\section*{Third-order partial-wave increments of $1s^2$ ions}

\subsection*{1. Premises and statement}

Two nonrelativistic electrons move in the field of a fixed point nucleus of charge $Z$. Lengths are measured in $a_0/Z$ and energies in $Z^2E_{\mathrm h}$, where $a_0$ is the Bohr radius and $E_{\mathrm h}$ the hartree. With $u=|\mathbf r_1-\mathbf r_2|$ the Hamiltonian is
\begin{equation}
H = H_0+\frac{V}{Z},\qquad H_0 = -\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac1{r_1}-\frac1{r_2},\qquad V = \frac1u .
\end{equation}
The spatial ground-state function is real, symmetric in the electrons and a function of $(r_1,r_2,u)$. Rayleigh--Schr\"odinger theory expands it as $\Phi_0+\Psi_1/Z+\dots$ and the energy as $\sum_n E^{(n)}Z^{-n}$, with
\begin{equation}
\Phi_0 = \frac{e^{-r_1-r_2}}{\pi},\qquad E^{(0)} = -1,\qquad E^{(1)} = \langle\Phi_0|V|\Phi_0\rangle = \frac58 .
\end{equation}
Put $U=V-E^{(1)}$. The first-order function is fixed by
\begin{equation}\label{first}
(H_0-E^{(0)})\Psi_1 = -U\Phi_0,\qquad \langle\Phi_0|\Psi_1\rangle = 0,
\end{equation}
and by Wigner's $2n+1$ rule it determines the next two energies:
\begin{equation}\label{wigner}
E^{(2)} = \langle\Psi_1|U|\Phi_0\rangle,\qquad E^{(3)} = \langle\Psi_1|U|\Psi_1\rangle .
\end{equation}

Let $x$ be the cosine of the angle between $\mathbf r_1$ and $\mathbf r_2$, and write $r_1=re^{\eta/2}$, $r_2=re^{-\eta/2}$. Exchange of the electrons reverses the sign of $\eta$. Since $dr_1\,dr_2=r\,dr\,d\eta$, and the overall orientation contributes $8\pi^2$,
\begin{equation}
u^2 = 2r^2(\cosh\eta-x),\qquad d^3r_1\,d^3r_2\to 8\pi^2r^5\,dr\,d\eta\,dx .
\end{equation}
A function of S symmetry has the partial-wave expansion $f=\sum_l f_l(r,\eta)P_l(x)$ in Legendre polynomials. Define the projector $\Pi_l$ by $\Pi_lf=f_lP_l$, and put $\lambda=l+\tfrac12$. Because $\int_{-1}^1P_l^2\,dx=1/\lambda$,
\begin{equation}\label{scalar}
\langle f|\Pi_l|g\rangle = \frac{8\pi^2}{\lambda}\int_0^\infty r^5\,dr\int_{-\infty}^\infty f_l\,g_l\,d\eta .
\end{equation}
Let $E^{(n)}(L)$ be the $n$th-order energy when $H$ is restricted to the partial waves $l\le L$, with unrestricted radial functions. The increments are defined, for $l\ge1$, by
\begin{equation}
E^{(n)}_l = E^{(n)}(l)-E^{(n)}(l-1).
\end{equation}

Two regularity premises are adopted.

(P1) For $r_1,r_2>0$ one can write $\Psi_1=F+uG$, where $F$ and $G$ are smooth (infinitely differentiable) functions of $r$, $\eta$ and $u^2$, and are even in $\eta$.

(P2) Large-$l$ expansions made at fixed $r$ about the coalescence point $\eta=0$, $x=1$ may be integrated and summed term by term, together with their remainders. The neighbourhoods of the nucleus and of infinity add nothing else at the orders kept.

Write $\varphi(r)=\Phi_0(r,r,0)=e^{-2r}/\pi$ and define three integrals along the coalescence line:
\begin{equation}\label{moments}
\begin{aligned}
I_0 &= \int_0^\infty\varphi^2r^5\,dr = \frac{5!}{4^6\pi^2} = \frac{15}{512\pi^2},\\
J &= \int_0^\infty\varphi^2r^6\,dr = \frac{6!}{4^7\pi^2} = \frac{45}{1024\pi^2},\\
I_1 &= \int_0^\infty\varphi(r)\,\Psi_1(r,r,0)\,r^5\,dr .
\end{aligned}
\end{equation}
It is to be shown that $E^{(3)}_l=-12\pi^2I_1\lambda^{-4}-(48\pi/5)J\lambda^{-5}+o(\lambda^{-5})$ as $l\to\infty$.

\subsection*{2. Splitting the increment}

The operator $H_0$ commutes with the squared angular momentum of each electron, and hence with every $\Pi_l$. The function $\Phi_0$ lies in the wave $l=0$. The restricted problem therefore has the same $\Phi_0$, $E^{(0)}$ and $E^{(1)}$ as the full one. Projecting \eqref{first} onto the waves $l\le L$ shows that its first-order function is
\begin{equation}
\sum_{l\le L}\psi_l = \Psi_1-\chi_L,\qquad \psi_l = \Pi_l\Psi_1,\qquad \chi_L = \sum_{l>L}\psi_l .
\end{equation}
Apply \eqref{wigner} to the restricted problem. In second order this gives
\begin{equation}\label{e2}
E^{(2)}_l = \langle\Psi_1|\Pi_l|U\Phi_0\rangle ,
\end{equation}
and in third order
\begin{equation}
E^{(3)}(L) = E^{(3)}-2\langle\chi_L|U|\Psi_1\rangle+\langle\chi_L|U|\chi_L\rangle .
\end{equation}
Subtract the value at $L=l-1$ from that at $L=l$, and use $\chi_{l-1}=\psi_l+\chi_l$:
\begin{equation}\label{split}
E^{(3)}_l = 2\langle\Psi_1|\Pi_l|U\Psi_1\rangle-D_l,\qquad
D_l = \langle\psi_l|U|\psi_l\rangle+2\langle\psi_l|U|\chi_l\rangle .
\end{equation}
The first term involves a single partial wave of each of two functions. The term $D_l$ couples the wave $l$ to itself and to all higher waves.

\subsection*{3. Partial waves of the odd powers of $u$}

If a function is smooth in $x$ on $[-1,1]$, repeated integration by parts with Legendre's operator shows that its coefficients fall faster than any power of $1/l$. By (P1), the powers of $1/\lambda$ therefore come from the odd powers of $u$. The generating function of the Legendre polynomials gives
\begin{equation}\label{coul}
(u^{-1})_l = \frac{r_<^l}{r_>^{l+1}} = \frac{e^{-\lambda|\eta|}}{r},
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$.

Higher powers follow from $\partial u^{n+2}/\partial x=-(n+2)r^2u^n$. Integrating this relation in $x$ with the identity $(2l+1)P_l=P_{l+1}'-P_{l-1}'$ gives, for $l\ge1$,
\begin{equation}\label{rec}
(u^{n+2})_l = -\frac{(n+2)r^2}{2}\left[\frac{(u^n)_{l-1}}{\lambda-1}-\frac{(u^n)_{l+1}}{\lambda+1}\right].
\end{equation}
For $n=-1$ this becomes
\begin{equation}\label{ul}
(u)_l = -r\,\frac{\cosh\eta+\lambda\sinh|\eta|}{\lambda^2-1}\,e^{-\lambda|\eta|}.
\end{equation}

These coefficients are concentrated in a range of $\eta$ of width $1/\lambda$, so orders are counted at fixed $\xi=\lambda|\eta|$. Expanding \eqref{ul} in this way yields
\begin{equation}\label{ulead}
(u)_l = -\frac{r}{\lambda^2}(1+\xi)e^{-\xi}\left[1+O(\lambda^{-2})\right].
\end{equation}
A factor $\eta^2=\xi^2/\lambda^2$ lowers the order by two powers of $\lambda$. So does a factor $u^2$: the recurrence \eqref{rec} divides by $\lambda$ and then takes a central difference in $\lambda$ at fixed $\eta$, which removes one more power. A smooth function that is even in $\eta$ has a Taylor expansion in $\eta^2$ and $u^2$. When it multiplies an odd power of $u$, it may thus be replaced by its value at coalescence, with an error two orders lower and none at the order between.

\subsection*{4. The cusp and the term in $\lambda^{-4}$}

In centre-of-mass and relative coordinates the kinetic energy contains $-\nabla_{\mathbf u}^2$, where $\mathbf u=\mathbf r_1-\mathbf r_2$, and $\nabla_{\mathbf u}^2u=2/u$. Insert $\Psi_1=F+uG$ in \eqref{first}. The terms that diverge as $u\to0$ are $-2G/u$ on the left and $-\Phi_0/u$ on the right. With a subscript c for the value at coalescence, we obtain the cusp condition and the value of $F$:
\begin{equation}\label{cusp}
G_{\mathrm c}(r) = \tfrac12\varphi(r),\qquad F_{\mathrm c}(r) = \Psi_1(r,r,0).
\end{equation}
Together with \eqref{ulead} this fixes the high partial waves of $\Psi_1$:
\begin{equation}\label{psil}
(\Psi_1)_l = -\frac{r\varphi(r)}{2\lambda^2}\,(1+\lambda|\eta|)\,e^{-\lambda|\eta|}+O(\lambda^{-4}).
\end{equation}

Now let $g$ be a smooth function plus $Y/u$, with $Y$ smooth and even in $\eta$. By Section 3, the leading part of $\langle\Psi_1|\Pi_l|g\rangle$ contains the integral of the product of \eqref{coul} and \eqref{ul}:
\begin{equation}
\begin{aligned}
\int_{-\infty}^\infty(u)_l\,(u^{-1})_l\,d\eta
&= -\frac{2}{\lambda^2-1}\int_0^\infty(\cosh\eta+\lambda\sinh\eta)\,e^{-2\lambda\eta}\,d\eta\\
&= -\frac{6\lambda}{(\lambda^2-1)(4\lambda^2-1)} .
\end{aligned}
\end{equation}
Multiplied by the factor $8\pi^2/\lambda$ of \eqref{scalar}, this is $-12\pi^2\lambda^{-4}+O(\lambda^{-6})$. The remaining Taylor terms of $G$ and $Y$ contribute $O(\lambda^{-6})$. With (P2) and \eqref{cusp},
\begin{equation}\label{lemma}
\langle\Psi_1|\Pi_l|g\rangle = -\frac{6\pi^2}{\lambda^4}\int_0^\infty\varphi\,Y_{\mathrm c}\,r^5\,dr+O(\lambda^{-6}).
\end{equation}

This formula is applied twice. For $g=U\Phi_0$ we have $Y=\Phi_0$, so \eqref{e2} gives
\begin{equation}\label{second}
E^{(2)}_l = -6\pi^2I_0\,\lambda^{-4}+O(\lambda^{-6}) = -\frac{45}{256}\lambda^{-4}+O(\lambda^{-6}).
\end{equation}
For $g=U\Psi_1$ we write
\begin{equation}
U\Psi_1 = \left(G-E^{(1)}F\right)+\frac{F-E^{(1)}u^2G}{u}.
\end{equation}
The first bracket is smooth, and $Y_{\mathrm c}=F_{\mathrm c}=\Psi_1(r,r,0)$. Hence
\begin{equation}\label{part1}
2\langle\Psi_1|\Pi_l|U\Psi_1\rangle = -12\pi^2I_1\,\lambda^{-4}+O(\lambda^{-6}).
\end{equation}
Neither \eqref{second} nor \eqref{part1} contains $\lambda^{-5}$. Any such term in $E^{(3)}_l$ must come from $D_l$.

\subsection*{5. The coupling between high partial waves}

Put $M_{ll'}=\langle\psi_l|V|\psi_{l'}\rangle$. Different partial waves are orthogonal, so
\begin{equation}\label{dl}
D_l = M_{ll}-E^{(1)}\langle\psi_l|\psi_l\rangle+2\sum_{l'>l}M_{ll'} .
\end{equation}
By \eqref{scalar} and \eqref{psil} the norm $\langle\psi_l|\psi_l\rangle$ is $O(\lambda^{-6})$: the two amplitudes give $\lambda^{-4}$, and the integrations over $x$ and $\eta$ give $\lambda^{-1}$ each.

To find $M_{ll'}$, expand $V$ by \eqref{coul} in waves $j$, and write $\lambda'=l'+\tfrac12$, $\mu=j+\tfrac12$ and $\sigma=\lambda+\lambda'+\mu$. The integral over $\eta$ is
\begin{equation}\label{T}
\begin{gathered}
\int_{-\infty}^\infty(1+\lambda|\eta|)(1+\lambda'|\eta|)\,e^{-\sigma|\eta|}\,d\eta = 2T(\lambda,\lambda',\mu),\\
T = \frac1\sigma+\frac{\lambda+\lambda'}{\sigma^2}+\frac{2\lambda\lambda'}{\sigma^3}.
\end{gathered}
\end{equation}
The integral over $x$ is given by Adams' formula,
\begin{equation}
\int_{-1}^1P_lP_{l'}P_j\,dx = 2w,\qquad
w = \frac{c_{N-l}\,c_{N-l'}\,c_{N-j}}{(2N+1)\,c_N},\qquad c_n = \frac{(2n)!}{4^n(n!)^2}.
\end{equation}
It holds when $2N=l+l'+j$ is even and $|l-l'|\le j\le l+l'$; otherwise the integral vanishes. The radial factor is $r^5\cdot(r\varphi/2)^2\cdot r^{-1}$, whose integral is $J/4$. Collecting the factors, we have at leading order
\begin{equation}\label{M}
M_{ll'}\simeq\frac{8\pi^2J}{\lambda^2\lambda'^2}\sum_j w\,T(\lambda,\lambda',\mu).
\end{equation}

Stirling's formula gives $c_n\simeq(\pi n)^{-1/2}$. With $h=\sigma/2$, the three indices in the numerator of $w$ are $h-\lambda$, $h-\lambda'$ and $h-\mu$, each reduced by $\tfrac14$. When they are large,
\begin{equation}\label{w}
w\simeq\frac{1}{2\pi\Delta},\qquad \Delta(\lambda,\lambda',\mu) = \sqrt{h(h-\lambda)(h-\lambda')(h-\mu)} .
\end{equation}
By Heron's formula, $\Delta$ is the area of the triangle with sides $\lambda$, $\lambda'$ and $\mu$. Moreover, $c_n\sqrt{n+1/4}$ lies between two positive constants for all $n\ge0$. Thus $w$ is bounded by a constant times $1/\Delta$ for every allowed triple, including nearly degenerate triangles.

For the diagonal element, $\Delta=\tfrac14\mu\sqrt{4\lambda^2-\mu^2}$, so that $\sum_jw=O(\lambda^{-1}\ln\lambda)$. Since $T=O(\lambda^{-1})$, it follows that $M_{ll}=O(\lambda^{-6}\ln\lambda)$. The first two terms of \eqref{dl} are therefore $o(\lambda^{-5})$.

In the remaining double sum put $\lambda'=k\lambda$ and $\mu=p\lambda$. It becomes a Riemann sum in $k$ and $p$, and the bound on $w$ dominates it by a multiple of the integrand below, which Section 6 shows to be integrable. The index $l'$ advances in steps of one and $j$ in steps of two, so the sums become $\int d\lambda'$ and $\tfrac12\int d\mu$. The numerical factor is $2\cdot8\pi^2\cdot\tfrac12\cdot(2\pi)^{-1}=4\pi$. The powers of $\lambda$ are $\lambda^2$ from the measure, $\lambda^{-4}$ from the prefactor in \eqref{M}, $\lambda^{-1}$ from $T$ and $\lambda^{-2}$ from $1/\Delta$. Hence
\begin{equation}\label{omega}
D_l = 4\pi J\,\Omega\,\lambda^{-5}+o(\lambda^{-5}),\qquad
\Omega = \int_1^\infty\frac{dk}{k^2}\int_{k-1}^{k+1}\frac{T(1,k,p)}{\Delta(1,k,p)}\,dp .
\end{equation}

\subsection*{6. Evaluation of $\Omega$}

Describe the shape of the triangle with sides $1$, $k$, $p$ by two numbers $a$ and $b$:
\begin{equation}
k = \frac{1-b}{1-a},\qquad p = \frac{a+b}{1-a},\qquad h = \frac1{1-a}.
\end{equation}
The domain becomes $0<b<a$, $a+b<1$. Direct substitution gives
\begin{equation}
dk\,dp = 2h^3\,da\,db,\qquad \Delta = h^2\sqrt{ab(1-a-b)},\qquad T = \frac{1+(2-a)(2-b)}{4h}.
\end{equation}
The powers of $h$ cancel, leaving
\begin{equation}
\Omega = \frac12\iint\left(\frac{1-a}{1-b}\right)^2\frac{1+(2-a)(2-b)}{\sqrt{ab(1-a-b)}}\,da\,db .
\end{equation}

To remove the square root, put $a=m/y$ and $b=v^2/y$, with $m=\cos^2\alpha$ and $y=1+v^2$. Then $1-a-b=\sin^2\alpha/y$ and $(1-a)/(1-b)=y-m$. The measure $da\,db/\sqrt{ab(1-a-b)}$ becomes $4y^{-3/2}\,dv\,d\alpha$, and the condition $b<a$ becomes $v<\cos\alpha$. Thus
\begin{equation}
\Omega = 2\int_0^{\pi/2}d\alpha\int_0^{\cos\alpha}Q\,dv ,
\end{equation}
with the bounded integrand
\begin{equation}
\begin{aligned}
Q &= \frac{(y-m)^2}{y^{3/2}}\left[1+\left(1+\frac1y\right)\left(2-\frac my\right)\right]\\
&= 3y^{1/2}+\frac{2-7m}{y^{1/2}}+\frac{5(m^2-m)}{y^{3/2}}+\frac{4m^2-m^3}{y^{5/2}}-\frac{m^3}{y^{7/2}} .
\end{aligned}
\end{equation}
Let $q=v/\sqrt y$. The antiderivatives in $v$ of the five powers of $y$ are, in order, $\tfrac12(qy+\operatorname{arsinh}v)$, $\operatorname{arsinh}v$, $q$, $q-\tfrac13q^3$ and $q-\tfrac23q^3+\tfrac15q^5$. All vanish at $v=0$. From here on $q$ denotes the value at the upper limit, where $y=1+m$ and $q^2=m/(1+m)$. The inner integral is
\begin{equation}
\int_0^{\cos\alpha}Q\,dv = -\tfrac72\cos2\alpha\,\operatorname{arsinh}(\cos\alpha)+q\,R(m),
\end{equation}
where
\begin{equation}
\begin{aligned}
R(m) ={}& \tfrac32(1+m)+5(m^2-m)+(4m^2-m^3)\left(1-\tfrac13q^2\right)\\
&-m^3\left(1-\tfrac23q^2+\tfrac15q^4\right).
\end{aligned}
\end{equation}

Integrate the term with the inverse hyperbolic sine by parts in $\alpha$. The boundary terms vanish with $\sin2\alpha$, and the new integrand is $-\tfrac72(1-m)q$. Next substitute $\sin\alpha=\sqrt2\sin\tau$, which gives $q\,d\alpha=d\tau$ and $m=\cos2\tau$, with $0\le\tau\le\pi/4$. Dividing out the rational function $R(m)-\tfrac72(1-m)$ yields
\begin{equation}
\Omega = 2\int_0^{\pi/4}\left[\frac{53}{15}(2m^2-1)+\frac{26}{15}m-\frac65m^3+\frac{4}{3(1+m)}+\frac{1}{5(1+m)^2}\right]d\tau .
\end{equation}
The function $2m^2-1=\cos4\tau$ integrates to zero. The integrals of $m$ and $m^3$ are $\tfrac12$ and $\tfrac13$. Since $1+m=2\cos^2\tau$, those of $(1+m)^{-1}$ and $(1+m)^{-2}$ are also $\tfrac12$ and $\tfrac13$. Therefore
\begin{equation}\label{value}
\Omega = 2\left(\frac{13}{15}-\frac25+\frac23+\frac1{15}\right) = \frac{12}{5}.
\end{equation}

\subsection*{7. Result}

Insert \eqref{part1}, \eqref{omega} and \eqref{value} in \eqref{split}. For the $1s^2$ ground state, under (P1) and (P2) and in $Z$-scaled units,
\begin{equation}\label{result}
\begin{aligned}
E^{(3)}_l ={}& -\frac{12\pi^2}{\lambda^4}\int_0^\infty\Phi_0(r,r,0)\,\Psi_1(r,r,0)\,r^5\,dr\\
&-\frac{48\pi}{5\lambda^5}\int_0^\infty|\Phi_0(r,r,0)|^2\,r^6\,dr+o(\lambda^{-5}).
\end{aligned}
\end{equation}
With $J$ from \eqref{moments}, the coefficient of $\lambda^{-5}$ is
\begin{equation}
-\frac{48\pi}{5}\cdot\frac{45}{1024\pi^2} = -\frac{27}{64\pi} = -0.1343.
\end{equation}

An energy of order $n$ carries the factor $Z^{2-n}$ when expressed in hartree. Orders zero and one have no increments. Through third order the increment of the energy is thus
\begin{equation}\label{total}
\frac{\delta E_l}{E_{\mathrm h}} = E^{(2)}_l+\frac{E^{(3)}_l}{Z} = -\frac{A(Z)}{\lambda^4}-\frac{B(Z)}{\lambda^5}+o(\lambda^{-5}),
\end{equation}
where, by \eqref{second} and \eqref{result},
\begin{equation}\label{AB}
A(Z) = \frac{45}{256}\left(1+\frac\kappa Z\right),\qquad B(Z) = \frac{27}{64\pi Z},\qquad \kappa = \frac{2I_1}{I_0}.
\end{equation}
Here the series in $1/Z$ is truncated first and $l\to\infty$ is taken afterwards. The first odd power, $\lambda^{-5}$, is absent in second order. It enters in third order, and so carries the factor $1/Z$ in the energy.

\subsection*{8. Illustration: drift of $A$ from C$^{4+}$ to Li$^+$}

The number $\kappa$ requires $\Psi_1$ on the coalescence line. Let $\langle f\rangle$ denote the average with weight $\Phi_0^2$, and take the trial function $(f-\langle f\rangle)\Phi_0$, which is orthogonal to $\Phi_0$. After an integration by parts, the Hylleraas functional for \eqref{first} reads
\begin{equation}
\mathcal E[f] = \tfrac12\left\langle|\nabla_1f|^2+|\nabla_2f|^2\right\rangle+2\langle Uf\rangle .
\end{equation}
Its minimum is $E^{(2)}$, reached when the trial function equals $\Psi_1$. With $s=r_1+r_2$ and $t=r_1-r_2$, we assume the finite expansion
\begin{equation}
f = \sum_id_if_i,\qquad f_i = s^n\left(\frac ts\right)^{\nu}\left(\frac us\right)^{\rho},
\end{equation}
where $i$ stands for $(n,\nu,\rho)$, with $1\le n\le n_{\max}$, $0\le\rho\le n_{\max}$ and $\nu=0,2$. The values of $\kappa$ and $A$ below belong to this assumed basis.

Minimising $\mathcal E$ gives the linear equations
\begin{equation}
\sum_{i'}K(f_i,f_{i'})\,d_{i'} = -\langle Uf_i\rangle ,
\end{equation}
and the minimum value $\sum_id_i\langle Uf_i\rangle$. With subscripts for partial derivatives, the chain rule gives the bilinear form
\begin{equation}
\begin{aligned}
K(f,g) = \Bigl\langle& f_sg_s+f_tg_t+f_ug_u\\
&+\frac{s(u^2-t^2)(f_sg_u+f_ug_s)+t(s^2-u^2)(f_tg_u+f_ug_t)}{u(s^2-t^2)}\Bigr\rangle .
\end{aligned}
\end{equation}
For functions even in $t$, the weight of the average is $2e^{-2s}u(s^2-t^2)$ on $0\le t\le u\le s$. Every average needed is then a finite sum of the integrals
\begin{equation}
2\int_0^\infty ds\int_0^sdu\int_0^udt\;e^{-2s}s^{n_1}t^{n_2}u^{n_3}
= \frac{(n_1+n_2+n_3+2)!}{2^{\,n_1+n_2+n_3+2}\,(n_2+1)(n_2+n_3+2)} .
\end{equation}

At coalescence $t=u=0$ and $s=2r$. There $f_i=s^n$ if $\nu=\rho=0$, and $f_i=0$ otherwise. The weight $\varphi^2r^5$ is proportional to $s^5e^{-2s}$, so
\begin{equation}
\kappa = 2\sum_id_i\left[\delta_{\nu0}\,\delta_{\rho0}\,\frac{(n+5)!}{5!\,2^n}-\langle f_i\rangle\right].
\end{equation}
For $n_{\max}=3$ (24 functions) the minimum of $\mathcal E$ is $-0.15763$ and $\kappa=-1.50$. For $n_{\max}=4$ (40 functions) the minimum is $-0.15764$ and $\kappa=-1.51$. With the larger basis, \eqref{result} becomes
\begin{equation}
E^{(3)}_l\simeq 0.265\,\lambda^{-4}-0.134\,\lambda^{-5},
\end{equation}
so the two third-order terms have opposite signs. Equation \eqref{AB} then gives the following coefficients.

\begin{center}
\begin{tabular}{lccc}
\hline
Ion & $Z$ & $A(Z)$ & $B(Z)$\\
\hline
limit of large $Z$ & $\infty$ & 0.176 & 0\\
C$^{4+}$ & 6 & 0.132 & 0.0224\\
B$^{3+}$ & 5 & 0.123 & 0.0269\\
Be$^{2+}$ & 4 & 0.109 & 0.0336\\
Li$^{+}$ & 3 & 0.0873 & 0.0448\\
\hline
\end{tabular}
\end{center}

The drift between the end members is
\begin{equation}
A(3)-A(6) = \frac{45}{256}\,\kappa\left(\frac13-\frac16\right) = \frac{15\kappa}{512} = -0.0442.
\end{equation}
Through third order and in this basis, the magnitude of the $\lambda^{-4}$ coefficient falls by 34 percent from C$^{4+}$ to Li$^+$, while that of the $\lambda^{-5}$ coefficient doubles.

How quickly do the two coefficients approach their second-order values as the nuclear charge grows? The plot shows $A(Z)$ and $B(Z)$ through third order, from Li$^+$ upwards, with $\kappa=-1.51$ from the larger basis held fixed. Both approach their limits only as $1/Z$: $A$ rises towards 0.176 because $\kappa$ is negative, while $B$, which has no second-order part, falls towards zero and stays below $A$ over the whole range shown.

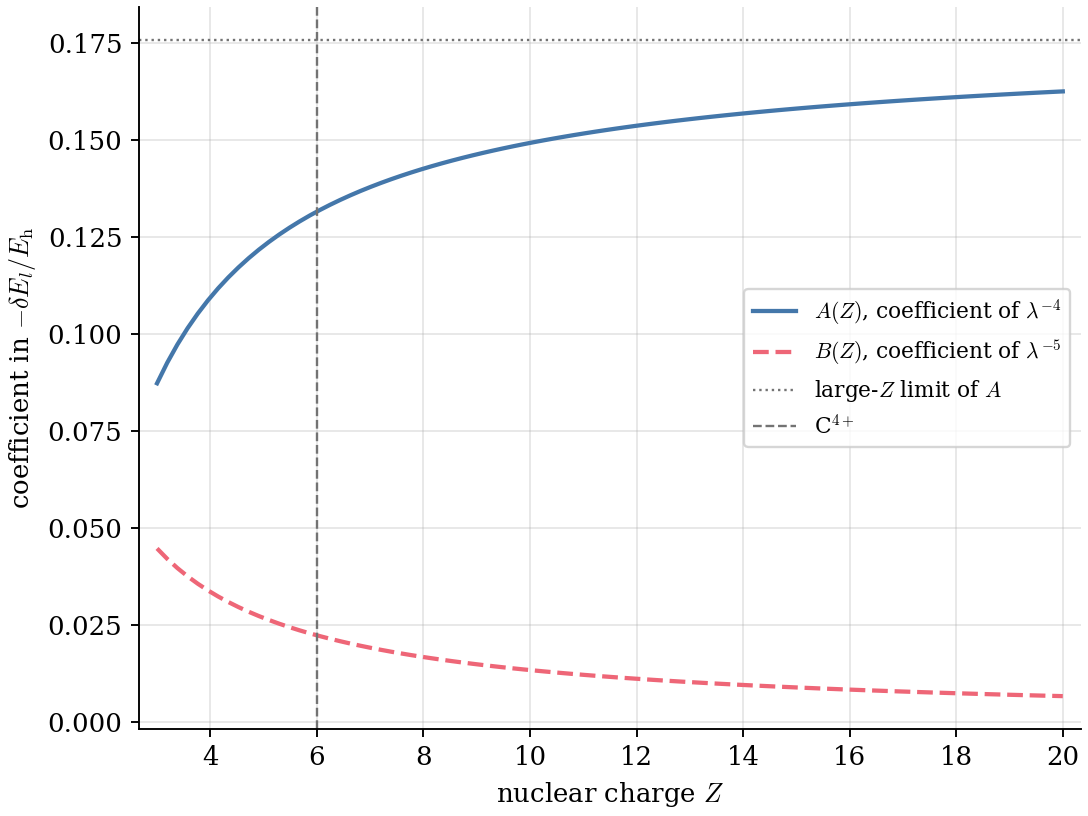

